\section*{A wrong attempt at the Ge--H/Ge--D rate ratio}

The attempt in this section is wrong. It ends in a ratio of about $\sqrt{2}$ between the dissociation rates of Ge--H and Ge--D bonds at room temperature, and one of its steps fails at that temperature. I first set down the model, which the attempt shares with the mended derivation.

A hydrogen or deuterium atom passivates a germanium atom at the channel interface, and each bond that breaks leaves one interface defect. I describe the bond by a single coordinate, its extension $x$, with momentum $p$ and reduced mass $\mu=m\,m_{\mathrm{Ge}}/(m+m_{\mathrm{Ge}})$, where $m$ is the mass of the passivating atom. My premises are these.
\begin{enumerate}
\item The potential energy is the same for both isotopes. Its minimum, at $x=0$, is the zero of energy, and I treat the well as harmonic, $\kappa x^2/2$.
\item The barrier top lies at a height $V\gg k_{\mathrm B}T$ above that minimum. Thus $V$ is the classical barrier and contains no zero-point energy.
\item The bound population is in thermal equilibrium at temperature $T$. Carriers do not excite the bond.
\item Passage over the top is classical. There is no tunnelling, every outward crossing breaks the bond, and broken bonds are not passivated again.
\end{enumerate}

The stretch frequency is $\nu=\omega/2\pi$ with $\omega=\sqrt{\kappa/\mu}$. Since $\kappa$ is common to both isotopes,
\begin{equation}
r\equiv\frac{\nu_{\mathrm H}}{\nu_{\mathrm D}}=\sqrt{\frac{\mu_{\mathrm D}}{\mu_{\mathrm H}}}.
\label{eq:r}
\end{equation}
With $m_{\mathrm H}=1.008$~amu, $m_{\mathrm D}=2.014$~amu and $m_{\mathrm{Ge}}=72.63$~amu, the reduced masses are $0.9942$ and $1.960$~amu. Then $r=1.404$, within one per cent of $\sqrt{2}$. I take an assumed Ge--H stretch wavenumber of $2000$~cm$^{-1}$ and an assumed barrier $V=1.5$~eV, so the rates and lifetimes below are those of this model bond. The Ge--D wavenumber follows as $1425$~cm$^{-1}$, and the frequencies are $\nu_{\mathrm H}=60.0$~THz and $\nu_{\mathrm D}=42.7$~THz. The operating temperature is $T=300$~K.

Transition-state theory gives the rate constant as the outward flux through the barrier top divided by the bound population, both counted with the same Boltzmann weights:
\begin{equation}
k=\frac{J}{Q}.
\label{eq:tst}
\end{equation}
At the top there are $\mathrm dp/h$ states per unit length in the momentum interval $\mathrm dp$, and they move with velocity $p/\mu$. Hence
\begin{equation}
J=\int_0^\infty\frac{\mathrm dp}{h}\,\frac{p}{\mu}\,
\exp\!\left[-\frac{V+p^2/2\mu}{k_{\mathrm B}T}\right]
=\frac{k_{\mathrm B}T}{h}\,e^{-V/k_{\mathrm B}T}.
\label{eq:flux}
\end{equation}
I count the bound population in the same way, as an integral over phase space:
\begin{equation}
Q_{\mathrm{cl}}=\iint\frac{\mathrm dx\,\mathrm dp}{h}\,
\exp\!\left[-\frac{p^2/2\mu+\kappa x^2/2}{k_{\mathrm B}T}\right]
=\frac{k_{\mathrm B}T}{h\nu}.
\label{eq:qcl}
\end{equation}
Planck's constant cancels in the quotient, which leaves an attempt frequency times a Boltzmann factor,
\begin{equation}
k^{\mathrm{cl}}=\nu\,e^{-V/k_{\mathrm B}T}.
\label{eq:kcl}
\end{equation}
The barrier is common to the two isotopes, so I conclude that
\begin{equation}
\frac{k_{\mathrm H}}{k_{\mathrm D}}=r=1.40\approx\sqrt{2}
\qquad\text{(wrong at room temperature).}
\label{eq:wrong}
\end{equation}

To turn a rate into a lifetime, I note that the broken fraction grows as $1-e^{-kt}$. I define the lifetime $\tau$ as the time at which this fraction reaches $f=1\,\%$:
\begin{equation}
\tau=-\frac{\ln(1-f)}{k},\qquad
\frac{\tau_{\mathrm D}}{\tau_{\mathrm H}}=\frac{k_{\mathrm H}}{k_{\mathrm D}}.
\label{eq:life}
\end{equation}
The attempt therefore claims that deuterium lengthens the life of the interface by a factor of $1.40$, whatever the temperature and the stiffness of the bond.

\section*{The symptom}

A ratio that does not depend on temperature means equal activation energies for the two isotopes. I check what that implies about the bond before it breaks. With the definition $E_{\mathrm a}=k_{\mathrm B}T^2\,\mathrm d\ln k/\mathrm dT$, Eqs.~\eqref{eq:tst} and \eqref{eq:flux} give
\begin{equation}
E_{\mathrm a}=V+k_{\mathrm B}T-U,\qquad
U=k_{\mathrm B}T^2\,\frac{\mathrm d\ln Q}{\mathrm dT},
\label{eq:ea}
\end{equation}
where $U$ is the mean energy of the bound oscillator. Equation~\eqref{eq:kcl} has $E_{\mathrm a}=V$, so it assigns to both bonds the mean energy $U=k_{\mathrm B}T=25.9$~meV.

The lowest energy level of a harmonic oscillator is $h\nu/2$. This is $124$~meV for Ge--H and $88.3$~meV for Ge--D. A thermal mean is a weighted average of the energy levels and cannot lie below the lowest of them. My attempt has put both bonds below their own ground states.

The same defect shows in the widths of the distribution. The Gaussian weight in Eq.~\eqref{eq:qcl} has $\langle x^2\rangle=k_{\mathrm B}T/\mu\omega^2$ and $\langle p^2\rangle=\mu k_{\mathrm B}T$, so
\begin{equation}
\Delta x\,\Delta p=\frac{k_{\mathrm B}T}{\omega}=\frac{\hbar}{2}\,\frac{2}{u},
\qquad u\equiv\frac{h\nu}{k_{\mathrm B}T}.
\label{eq:unc}
\end{equation}
This violates the uncertainty relation whenever $u>2$. Here $u_{\mathrm H}=9.59$ and $u_{\mathrm D}=6.83$, and the products are $0.209$ and $0.293$ times the least allowed value $\hbar/2$. Since $h$ had cancelled from Eq.~\eqref{eq:kcl}, the final formula gave me no prompt to compare $h\nu$ with $k_{\mathrm B}T$.

\section*{The faulty line}

The faulty line is Eq.~\eqref{eq:qcl}. The bound states have the discrete energies $(n+\tfrac12)h\nu$ with $n=0,1,2,\dots$, and the phase-space integral amounts to the replacement
\begin{equation}
\sum_{n=0}^{\infty}e^{-(n+1/2)u}\;\longrightarrow\;
\int_0^\infty e^{-su}\,\mathrm ds=\frac{1}{u}.
\label{eq:replace}
\end{equation}
The sum samples the integrand at the midpoints of unit intervals. The replacement requires the integrand to change little across one interval, which is the condition $u\ll1$. In my problem the weight drops by a factor $e^{-u}$ from each level to the next, and the ground state holds the share $1-e^{-u}$ of the population: $99.993\,\%$ for Ge--H and $99.892\,\%$ for Ge--D.

The other ingredients stand. Equation~\eqref{eq:r} is correct as a ratio of frequencies. Equation~\eqref{eq:flux} describes unbound motion across the top, which premise~4 takes to be classical. The slip was to carry the classical count of bound states, and with it the rate ratio $\sqrt{2}$, to a temperature at which $h\nu$ exceeds $k_{\mathrm B}T$.

\section*{The mended derivation}

I keep the four premises and sum the geometric series:
\begin{equation}
Q=\sum_{n=0}^{\infty}e^{-(n+1/2)u}
=\frac{e^{-u/2}}{1-e^{-u}}
=\frac{1}{2\sinh(u/2)}.
\label{eq:q}
\end{equation}
The energies in $Q$ and in $J$ are both measured from the potential minimum, so the zero-point energy enters once, through $Q$. The sum runs over the whole harmonic ladder. The levels from $n=N$ upward make up the share $e^{-Nu}$ of it, so those above the barrier contribute a share of at most $\exp[-(V-h\nu/2)/k_{\mathrm B}T]$. The magnitude of this exponent is $53.2$ for Ge--H and $54.6$ for Ge--D.

Inserting Eqs.~\eqref{eq:flux} and \eqref{eq:q} into Eq.~\eqref{eq:tst}, I obtain
\begin{equation}
k=\frac{k_{\mathrm B}T}{h}\;2\sinh\!\left(\frac{h\nu}{2k_{\mathrm B}T}\right)e^{-V/k_{\mathrm B}T}.
\label{eq:k}
\end{equation}
The flux $J$ contains no mass, so the isotope ratio is the inverse ratio of the bound partition functions:
\begin{equation}
R\equiv\frac{k_{\mathrm H}}{k_{\mathrm D}}
=\frac{Q_{\mathrm D}}{Q_{\mathrm H}}
=\frac{\sinh(h\nu_{\mathrm H}/2k_{\mathrm B}T)}{\sinh(h\nu_{\mathrm D}/2k_{\mathrm B}T)}.
\label{eq:ratio}
\end{equation}
The assumed barrier has cancelled. Equation~\eqref{eq:ratio} holds for thermal escape along one coordinate, from an equilibrated harmonic well, over a barrier crossed classically.

I now repeat the check that the attempt failed. Equations~\eqref{eq:ea} and \eqref{eq:q} give
\begin{equation}
U=\frac{h\nu}{2}\coth\frac{u}{2},\qquad
E_{\mathrm a}=V+k_{\mathrm B}T-\frac{h\nu}{2}\coth\frac{u}{2}.
\label{eq:uq}
\end{equation}
Since the hyperbolic cotangent of a positive argument exceeds one, the mean energy lies above the ground state. By the virial theorem the kinetic and potential energies each equal $U/2$, so $\Delta x\,\Delta p=U/\omega=(\hbar/2)\coth(u/2)$, which satisfies the uncertainty relation. Both symptoms are gone.

At high temperature, $u_{\mathrm H}\ll1$, the expansion $\sinh z=z(1+z^2/6+\dots)$ gives
\begin{equation}
R=r\left[1+\frac{u_{\mathrm H}^2-u_{\mathrm D}^2}{24}+O(u_{\mathrm H}^4)\right].
\label{eq:high}
\end{equation}
The wrong answer is thus the high-temperature limit of the right one. For low temperature I factor out the growing exponentials:
\begin{equation}
R=R_0\,\frac{1-e^{-u_{\mathrm H}}}{1-e^{-u_{\mathrm D}}},\qquad
R_0=\exp\!\left[\frac{h(\nu_{\mathrm H}-\nu_{\mathrm D})}{2k_{\mathrm B}T}\right].
\label{eq:low}
\end{equation}
For $u_{\mathrm D}\gg1$ the fraction tends to one, and $R$ approaches $R_0$. In this limit Eq.~\eqref{eq:k} becomes $(k_{\mathrm B}T/h)\exp[-(V-h\nu/2)/k_{\mathrm B}T]$. Each bond climbs from its zero-point level, and Ge--H starts higher than Ge--D by $35.7$~meV. The prefactor $k_{\mathrm B}T/h$ is the same for both, so no further factor $r$ multiplies $R_0$.

The sign of the error follows from Eq.~\eqref{eq:uq}. I write $U=k_{\mathrm B}T\,g(u/2)$ with $g(z)=z\coth z$, and find
\begin{equation}
g'(z)=\frac{\sinh 2z-2z}{2\sinh^2 z}>0\qquad(z>0).
\label{eq:g}
\end{equation}
Hence $U_{\mathrm H}>U_{\mathrm D}$, and $k_{\mathrm B}T^2\,\mathrm d\ln R/\mathrm dT=U_{\mathrm D}-U_{\mathrm H}$ is negative. The ratio falls monotonically towards $r$ as the temperature rises. Within the model, the attempt underestimates the isotope ratio at every finite temperature.

\section*{The size of the error at the germanium interface}

Dividing Eq.~\eqref{eq:k} by Eq.~\eqref{eq:kcl} gives the factor missing from each rate, and the quotient of two such factors is the error in the ratio:
\begin{equation}
\Gamma=\frac{k}{k^{\mathrm{cl}}}=\frac{\sinh(u/2)}{u/2},\qquad
\frac{R}{r}=\frac{\Gamma_{\mathrm H}}{\Gamma_{\mathrm D}}.
\label{eq:gamma}
\end{equation}
At $300$~K I find $\Gamma_{\mathrm H}=12.6$ and $\Gamma_{\mathrm D}=4.45$. The mended ratio is
\begin{equation}
R=3.98\qquad\text{in place of}\qquad r=1.40.
\label{eq:result}
\end{equation}
The attempt is too low by a factor of $2.83$, a shortfall of $64.7\,\%$ of the mended value. By contrast, $R$ exceeds the zero-point form $R_0$ by $0.10\,\%$. For this bond, room temperature belongs to the low-temperature limit. The table follows the model through a range of temperatures.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $u_{\mathrm H}$ & $R$ & $R_0$ & $R/r$ \\
\hline
200 & 14.4 & 7.92 & 7.92 & 5.64 \\
300 & 9.59 & 3.98 & 3.97 & 2.83 \\
450 & 6.39 & 2.53 & 2.51 & 1.80 \\
600 & 4.80 & 2.04 & 1.99 & 1.46 \\
1000 & 2.88 & 1.64 & 1.51 & 1.17 \\
\hline
\end{tabular}
\end{center}

Solving Eq.~\eqref{eq:ratio} for the point at which $R$ exceeds $r$ by $10\,\%$ gives $u_{\mathrm H}=2.22$, or $T=1297$~K. By the monotonicity shown above, the excess is larger at every lower temperature.

How hot must the bond be before the classical ratio becomes a fair approximation? The plot shows $R$, its zero-point form $R_0$ and the constant $r$ against temperature, with the masses fixed and the assumed Ge--H wavenumber held at $2000$~cm$^{-1}$. At $300$~K the mended ratio is indistinguishable from $R_0$ and lies far above $r$; on heating it parts from $R_0$ and falls towards $r$, but comes within $10\,\%$ of it only above $1297$~K.

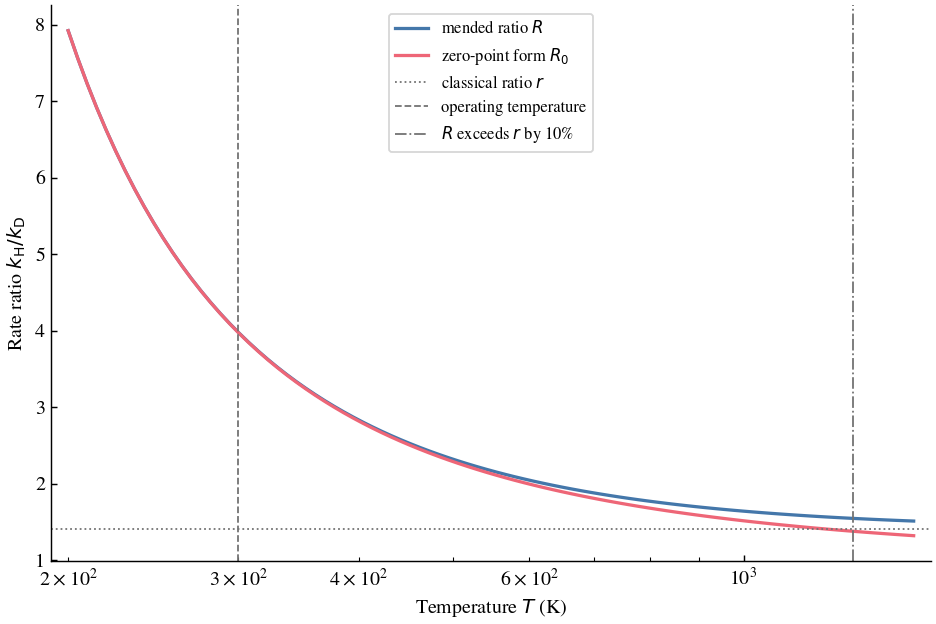

For the lifetimes at $300$~K, Eq.~\eqref{eq:life} with the classical rates gives $84.0$ years for Ge--H and $118$ years for Ge--D. The mended rates give $6.66$ and $26.5$ years. At fixed $V$ the attempt overstates both lifetimes while understating the gain from deuterium. Had I known the correct Ge--H lifetime and scaled it by $r$, I would have projected $9.34$ years for the deuterated interface in place of $26.5$.

The slip also enters a projection from a stress temperature $T_{\mathrm s}=450$~K to the operating temperature. At $300$~K, Eq.~\eqref{eq:uq} gives activation energies of $1.402$~eV for Ge--H and $1.437$~eV for Ge--D, which differ by $35.5$~meV, whereas the attempt has $V$ for both. The acceleration factors $A=k(T_{\mathrm s})/k(T)$ obey
\begin{equation}
\frac{A_{\mathrm D}}{A_{\mathrm H}}=\frac{R(T)}{R(T_{\mathrm s})}=1.57,
\label{eq:acc}
\end{equation}
where the attempt has unity. A Ge--D lifetime found at $T_{\mathrm s}$ and projected with the Ge--H acceleration factor comes out too short by this factor.

Finally I vary the assumed stretch wavenumber. At fixed masses $R$ is a function of the single variable $u_{\mathrm H}$, so a stiffer bond acts like a lower temperature. Assumed Ge--H wavenumbers of $1800$ and $2200$~cm$^{-1}$ give $R=3.47$ and $R=4.57$ at $300$~K. Across that interval the classical ratio is too low by a factor between $2.47$ and $3.25$.